An electron and a hole attract each other and form a pair, an exciton. The figure shows the pair's lowest energy, measured from the band gap $E_g$, when it is shut in a sphere with impenetrable walls. This is a simple model, with one effective mass per particle and one permittivity everywhere.

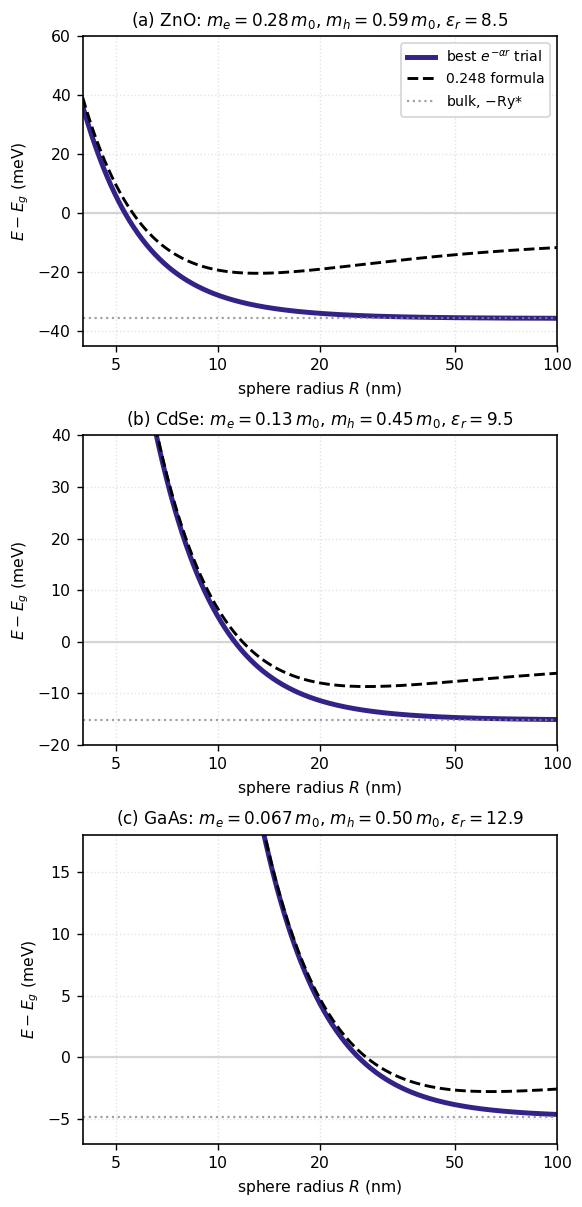

In each panel, find where the dashed curve crosses zero, then its lowest point. At that same radius, read the solid curve and the dotted line. The crossing is sharp; the minimum is so flat that its radius is uncertain by several per cent.

| | dashed is zero at (nm) | dashed is lowest at (nm) | dashed there (meV) | solid there (meV) | dotted (meV) |
|---|---|---|---|---|---|
| ZnO | 5.6 | 13 | −20 | −31 | −36 |
| CdSe | 12 | 28 | −8.7 | −13 | −15 |
| GaAs | 27 | 65 | −2.8 | −4.2 | −4.8 |

At a glance, the dashed formula seems to suit GaAs best: the two curves separate late, and only by a meV or two. Now divide within each row.

- Third column by second: 2.3, 2.3, 2.4.
- Dashed depth by dotted depth: 0.56, 0.58, 0.58.
- Gap between dashed and solid, by dotted depth: 0.31, 0.29, 0.29.

Within reading error, the rows agree. The three panels show the same pair of curves, stretched differently. Masses and permittivity enter only through a natural length, the size of the bulk exciton, and a natural energy, its binding energy (the depth of the dotted line). GaAs has the largest and most weakly bound exciton of the three, so its panel shows more of the small-sphere side, where the formula works.

The ratios also show how the formula fails. Even at its lowest, it reaches only about 57% of the bulk binding, and then it climbs. That climb cannot be real: any state that fits in a small sphere also fits in a larger one, so the lowest energy can't rise with $R$. The formula adds a confinement term in $1/R^2$, an attraction term in $1/R$ and a constant, −0.248 of the binding energy. In a large sphere the first two fade, leaving only a quarter of the binding.

The solid curve comes from a trial wavefunction, whose energy can never lie below the true one. The true energy is therefore at or below the solid curve, and the formula's error at its minimum is *at least* 0.3 of the binding energy.

One caution: the perfect match between materials belongs to these two approximations. The true energy in the sphere also depends on the ratio of the hole's mass to the electron's, which differs in the three panels.